# Appendix: Current-induced free-carrier loss in the waveguide layer

## 1. Premises and conventions

**Geometry.** The layers of an edge-emitting diode laser are stacked along $x$, and light travels along $z$. The active layer is treated as the plane $x=0$. An undoped waveguide layer extends from the active plane to the p-cladding at $x=d_p$, and another extends to the n-cladding at $x=-d_n$. Both have the same composition and the refractive index $n_w$. Their total thickness is $W=d_p+d_n$.

**Current.** The positive number $J$ is the magnitude of the current density. Conventional current flows from the p-side to the n-side, that is, along $-x$, so

$$J_n(x)+J_p(x)=-J .$$

The current density is uniform over the device area $A$, and $I=AJ$.

**Carriers.** The steady state is isothermal at temperature $T$. The waveguide layers are quasi-neutral, $n=p=N(x)$, and nondegenerate. The mobilities $\mu_n,\mu_p$ are constant, and the Einstein relations $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$ hold with $V_T=k_BT/q$, where $q>0$ is the elementary charge.

**Recombination.** Carriers recombine in the active layer alone. There is no generation in the waveguide layers, no electron current enters the p-cladding, and no hole current enters the n-cladding.

**Clamping.** Above threshold, the density next to the active plane has the same value $N_0$ on both sides, independent of $J$. The current density consumed by non-stimulated recombination is likewise fixed at $J_{th}$. This is the steep-gain limit, in which the active layer supplies a higher gain without a change of its carrier density.

**Optics.** The laser runs in the fundamental TE mode. The active layer is left out when the mode profile is computed, and absorption is treated to first order. Losses in the claddings and in the active layer, as well as scattering, do not depend on $J$.

## 2. Carrier density in the waveguide layers

With $F$ the electric field along $x$, the drift-diffusion currents are

$$J_n=q\mu_nNF+qD_n\frac{dN}{dx},\qquad J_p=q\mu_pNF-qD_p\frac{dN}{dx}. \tag{1}$$

**The p-side, $0<x<d_p$.** Without recombination or generation, the steady-state continuity equation makes $J_n$ constant in this layer. It vanishes at the p-cladding, hence it vanishes throughout the layer, and $J_p=-J$. Setting $J_n=0$ in (1) gives the field

$$F=-\frac{D_n}{\mu_n}\frac1N\frac{dN}{dx}=-\frac{V_T}{N}\frac{dN}{dx}.$$

Inserted into the hole current, with $\mu_pV_T=D_p$, this yields

$$J_p=-qD_p\frac{dN}{dx}-qD_p\frac{dN}{dx}=-2qD_p\frac{dN}{dx}.$$

Drift and diffusion contribute equally, which is the origin of the factor 2. With $J_p=-J$,

$$\frac{dN}{dx}=\frac{J}{2qD_p}\qquad(0<x<d_p). \tag{2}$$

**The n-side, $-d_n<x<0$.** Here the hole current is constant and vanishes at the n-cladding, so $J_p=0$ and $J_n=-J$. The condition $J_p=0$ gives $F=+(V_T/N)\,dN/dx$. The electron current becomes $J_n=2qD_n\,dN/dx$, and

$$\frac{dN}{dx}=-\frac{J}{2qD_n}\qquad(-d_n<x<0). \tag{3}$$

The signs differ because $x$ points towards the active plane on one side and away from it on the other. In terms of the distance $u=|x|$ from the active plane, the density rises outwards on both sides:

$$N=N_0+\frac{J\,u}{2qD_j},\qquad j=p,n. \tag{4}$$

The minority current vanishes on each side, so the diffusion coefficient in (4) is that of the carrier which transports the current: holes on the p-side and electrons on the n-side.

## 3. From local absorption to modal loss

Let $\sigma_n$ and $\sigma_p$ be the free-carrier absorption cross-sections for optical power. The local power absorption coefficient in the waveguide layers is

$$\alpha_{fc}(x)=\sigma_nn+\sigma_pp=(\sigma_n+\sigma_p)N(x). \tag{5}$$

Both carrier types appear on both sides, since neutrality ties their densities together.

To weight this absorption with the mode, write the field as $\mathcal E(x)e^{i(\beta z-\omega t)}$. Let $k_0=2\pi/\lambda$, with $\lambda$ the vacuum wavelength. The real profile $\mathcal E_0$ of the lossless guide satisfies

$$\mathcal E_0''+(k_0^2n^2-\beta_0^2)\mathcal E_0=0,\qquad \beta_0=k_0n_{\rm eff}.$$

A weak power absorption $\alpha(x)$ adds $i\alpha/(2k_0)$ to the index. To first order, it therefore adds $i n\alpha/k_0$ to the relative permittivity. The perturbed field obeys

$$\mathcal E''+(k_0^2n^2+ik_0n\alpha-\beta^2)\mathcal E=0.$$

Multiply this equation by $\mathcal E_0$, multiply the lossless one by $\mathcal E$, subtract and integrate over all $x$. The derivative terms form $(\mathcal E_0\mathcal E'-\mathcal E\mathcal E_0')'$, whose integral vanishes because guided fields decay. What remains is

$$(\beta^2-\beta_0^2)\int\mathcal E\mathcal E_0\,dx=ik_0\int n\alpha\,\mathcal E\mathcal E_0\,dx .$$

To first order $\mathcal E$ may be replaced by $\mathcal E_0$ and $\beta^2-\beta_0^2$ by $2\beta_0(\beta-\beta_0)$. The mode power decays with the coefficient $2\,{\rm Im}\,\beta$, so

$$\alpha_{\rm mode}=\frac{\int n\,\alpha\,\mathcal E_0^2\,dx}{n_{\rm eff}\int\mathcal E_0^2\,dx}. \tag{6}$$

Inserting (4) and (5) into (6) separates a constant part from a part proportional to $J$:

$$\alpha_i(J)=\alpha_0+cJ, \tag{7}$$

$$c=\frac{n_w}{n_{\rm eff}}\,\frac{\sigma_n+\sigma_p}{2q}\left(\frac{M_p}{D_p}+\frac{M_n}{D_n}\right),\qquad
M_j=\frac{\int_0^{d_j}u\,\mathcal E_0^2\,du}{\int\mathcal E_0^2\,dx}. \tag{8}$$

The integral in the numerator of $M_j$ runs over side $j$ of the waveguide. The constant $\alpha_0$ contains the contribution of $N_0$ and all other current-independent losses. The lengths $M_p$ and $M_n$ are the first moments of the mode intensity about the active plane.

## 4. Moments for a three-layer guide

Let the claddings have indices $n_P$ (p-side) and $n_N$ (n-side), both below $n_{\rm eff}<n_w$. In the waveguide the transverse wavenumber is $\kappa=k_0\sqrt{n_w^2-n_{\rm eff}^2}$. In the claddings the field decays with

$$\gamma_p=\sqrt{v_p^2-\kappa^2},\quad \gamma_n=\sqrt{v_n^2-\kappa^2},\qquad v_p=k_0\sqrt{n_w^2-n_P^2},\quad v_n=k_0\sqrt{n_w^2-n_N^2}.$$

Let $s$ be the distance from the p-cladding into the waveguide and put $\mathcal E_0=\sin(\kappa s+\theta_p)$. Continuity of the field and its derivative at $s=0$ requires $\kappa\cot\theta_p=\gamma_p$, that is, $\theta_p=\arcsin(\kappa/v_p)$. Measured from the n-cladding, the same argument gives $\theta_n=\arcsin(\kappa/v_n)$. The two descriptions agree for the mode without a node when the phases add to $\pi$:

$$\kappa W=\pi-\arcsin\frac{\kappa}{v_p}-\arcsin\frac{\kappa}{v_n}. \tag{9}$$

**Normalization.** The waveguide contributes

$$\int_0^W\sin^2(\kappa s+\theta_p)\,ds=\frac W2+\frac{\sin2\theta_p+\sin2\theta_n}{4\kappa},$$

where (9) was used at the upper limit. The claddings contribute $\sin^2\theta_j/(2\gamma_j)$ each. Because $\tan\theta_j=\kappa/\gamma_j$, one has $\sin2\theta_j/(4\kappa)=\cos^2\theta_j/(2\gamma_j)$. Sine and cosine terms then combine to

$$\int\mathcal E_0^2\,dx=\frac{W_{\rm eff}}2,\qquad W_{\rm eff}=W+\frac1{\gamma_p}+\frac1{\gamma_n}. \tag{10}$$

**First moments.** On side $j$, let $s$ now denote the distance from cladding $j$, so that $u=d_j-s$. With $\Phi_j=\kappa d_j+\theta_j$ and $\sin^2y=(1-\cos2y)/2$,

$$\int_0^{d_j}(d_j-s)\sin^2(\kappa s+\theta_j)\,ds
=\frac{d_j^2}{4}-\frac12\int_0^{d_j}(d_j-s)\cos(2\kappa s+2\theta_j)\,ds .$$

Integration by parts gives for the last integral

$$-\frac{d_j\sin2\theta_j}{2\kappa}+\frac{\cos2\theta_j-\cos2\Phi_j}{4\kappa^2}.$$

Division by (10) gives

$$M_j=\frac1{W_{\rm eff}}\left[\frac{d_j^2}{2}+\frac{d_j\sin2\theta_j}{2\kappa}+\frac{\cos2\Phi_j-\cos2\theta_j}{4\kappa^2}\right]. \tag{11}$$

## 5. How the position of the active plane changes the coefficient

Keep the waveguide thickness $W$ and the claddings fixed, and move the active plane. Under the stated optical premise, the mode does not change. Since $\sin^2\le1$, the p-side moment obeys

$$M_p\le\frac{2}{W_{\rm eff}}\int_0^{d_p}u\,du=\frac{d_p^2}{W_{\rm eff}}. \tag{12}$$

The p-side part of $c$ thus vanishes at least quadratically as $d_p\to0$. The n-side part remains.

The best position follows from the derivative. Differentiating $\int_0^{d_j}(d_j-s)\sin^2(\kappa s+\theta_j)\,ds$ with respect to $d_j$ removes the factor $d_j-s$, because the integrand vanishes at the upper limit. Therefore

$$\frac{dM_j}{dd_j}=\Gamma_j=\frac1{W_{\rm eff}}\left[d_j+\frac{\sin2\theta_j-\sin2\Phi_j}{2\kappa}\right], \tag{13}$$

where $\Gamma_j$ is the fraction of $\int\mathcal E_0^2dx$ on side $j$ of the waveguide. At fixed $W$, an increase of $d_p$ is an equal decrease of $d_n$, so

$$\frac{dc}{dd_p}=\frac{n_w}{n_{\rm eff}}\frac{\sigma_n+\sigma_p}{2q}\left(\frac{\Gamma_p}{D_p}-\frac{\Gamma_n}{D_n}\right). \tag{14}$$

As $d_p$ grows from 0 to $W$, $\Gamma_p$ rises from zero and $\Gamma_n$ falls to zero. The bracket therefore increases from a negative to a positive value and crosses zero once. The coefficient has a single minimum, located where

$$\frac{\Gamma_p}{\Gamma_n}=\frac{D_p}{D_n}. \tag{15}$$

For $D_p<D_n$, the optimum leaves the smaller share of the waveguide intensity on the p-side.

## 6. The light-current curve

Let the cavity have length $L$ and facet power reflectances $R_1$ at $z=0$ and $R_2$ at $z=L$. The facets transmit what they do not reflect. The modal gain $g$ and the loss $\alpha_i$ are taken as uniform along $z$, and the carrier balance is closed for the whole active area. Spontaneous emission into the mode is omitted.

The powers travelling in the two directions obey

$$\frac{dP_+}{dz}=(g-\alpha_i)P_+,\qquad \frac{dP_-}{dz}=-(g-\alpha_i)P_- .$$

Reproduction after a round trip requires $R_1R_2e^{2(g-\alpha_i)L}=1$, hence

$$g=\alpha_m+\alpha_i,\qquad \alpha_m=\frac1{2L}\ln\frac1{R_1R_2}. \tag{16}$$

Subtracting the two propagation equations and integrating over the cavity gives the net outflow, which is the output power from both facets together:

$$P=\big[P_+-P_-\big]_0^L=\alpha_m\int_0^L(P_++P_-)\,dz .$$

The stimulated power is $g$ times the same integral. Each stimulated recombination event supplies one photon of energy $hc_0/\lambda$, with $c_0$ the speed of light. By the recombination and clamping premises, these events consume the current density $J-J_{th}$. The stimulated power therefore equals $(hc_0/q\lambda)A(J-J_{th})$. Taking the ratio and inserting (7) gives

$$P=\frac{hc_0}{q\lambda}\,A\,(J-J_{th})\,\frac{\alpha_m}{\alpha_m+\alpha_0+cJ}\qquad(J\ge J_{th}). \tag{17}$$

The factor $\alpha_m/(\alpha_m+\alpha_0+cJ)$ is the fraction of the stimulated power that leaves the cavity. The local slope is a different quantity, because $J$ also stands in the denominator. The quotient rule gives

$$\frac{dP}{dI}=\frac{hc_0}{q\lambda}\,\frac{\alpha_m(\alpha_m+\alpha_0+cJ_{th})}{(\alpha_m+\alpha_0+cJ)^2}. \tag{18}$$

Relative to its value at threshold, the slope falls as the square of $(\alpha_m+\alpha_0+cJ_{th})/(\alpha_m+\alpha_0+cJ)$, whereas the extracted fraction falls as its first power. For $c>0$ the curve rises and bends downwards. As $J\to\infty$ within the model, $P$ approaches $(hc_0/q\lambda)A\alpha_m/c$.

## 7. Illustration: extreme asymmetric guide with a thin p-side

The model diode has the following data. Entries marked "assumed" are parameters of the model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Wavelength $\lambda$ | 975 nm | given |
| Waveguide thicknesses $d_p$, $d_n$ | 200 nm, 1200 nm | given |
| Cavity length, stripe width | 0.6 cm, 0.01 cm | given |
| Reflectances $R_1$, $R_2$ | 0.02, 0.98 | given |
| Operating current density $J$ | 5000 A/cm² | given |
| Indices $n_w$, $n_P$, $n_N$ | 3.42, 3.25, 3.39 | assumed |
| Mobilities $\mu_n$, $\mu_p$ | 2000, 150 cm²/(V s) | assumed |
| Cross-section $\sigma_n$ | 4 × 10⁻¹⁸ cm² | assumed |
| Cross-section $\sigma_p$ | 1.2 × 10⁻¹⁷ cm² | assumed |
| Constant loss $\alpha_0$ | 0.4 cm⁻¹ | assumed |
| Threshold current density $J_{th}$ | 150 A/cm² | assumed |

**Transport.** The Einstein relations give $D_n$ = 51.7 cm²/s and $D_p$ = 3.88 cm²/s. By (4), the density rises above $N_0$ by 8.05 × 10¹⁶ cm⁻³ at the p-cladding and by 3.62 × 10¹⁶ cm⁻³ at the n-cladding.

**Mode.** Equation (9) gives $\kappa$ = 0.00164 nm⁻¹ and $n_{\rm eff}$ = 3.4105. From (10), $W_{\rm eff}$ = 1970 nm. The moments (11) are $M_p$ = 2.50 nm and $M_n$ = 542 nm.

**Loss.** Equation (8) yields $c$ = 5.57 × 10⁻⁵ cm/A. The n-side supplies a fraction 0.942 of it, although the density rise is larger at the p-cladding: the thin p-side has a small moment. At the operating point $cJ$ = 0.278 cm⁻¹, so $\alpha_i$ = 0.678 cm⁻¹.

With the active plane in the middle of the same waveguide, $c$ would be 1.31 × 10⁻⁴ cm/A, larger by a factor of 2.35. Condition (15) places the minimum at $d_p$ = 287 nm, still on the p-side of the middle.

The plot below shows $c$ and its two parts as the active plane moves from the p-cladding to the middle of the waveguide, with $W$ = 1400 nm and all other data of the table held fixed. The n-side part falls slowly with $d_p$, while the p-side part starts from zero and grows ever faster. Their sum therefore rises much more from its minimum towards the middle than towards the p-cladding, and the model diode lies on the flatter side.

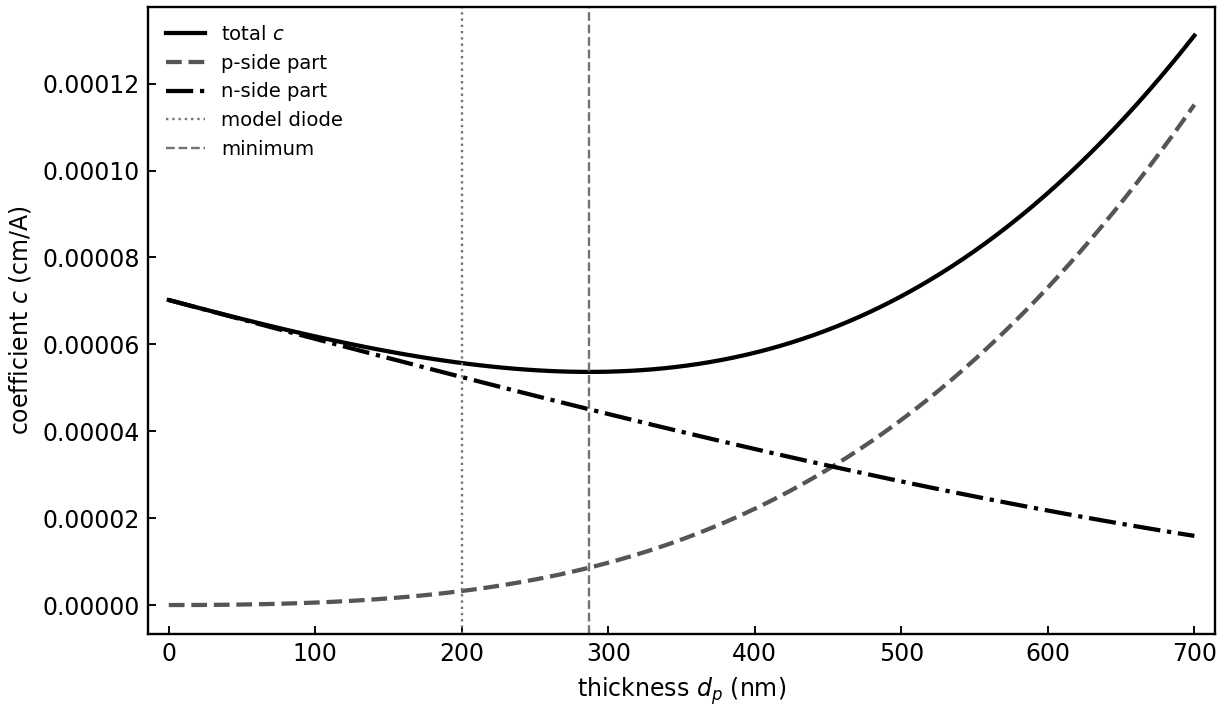

**Output.** The mirror loss is $\alpha_m$ = 3.28 cm⁻¹. At $I$ = 30.0 A, equation (17) gives a total output of 30.7 W, compared with 33.0 W for $c=0$. The power is thus 0.930 of its value without current-induced loss, while the slope (18) is 0.868 of its value at threshold.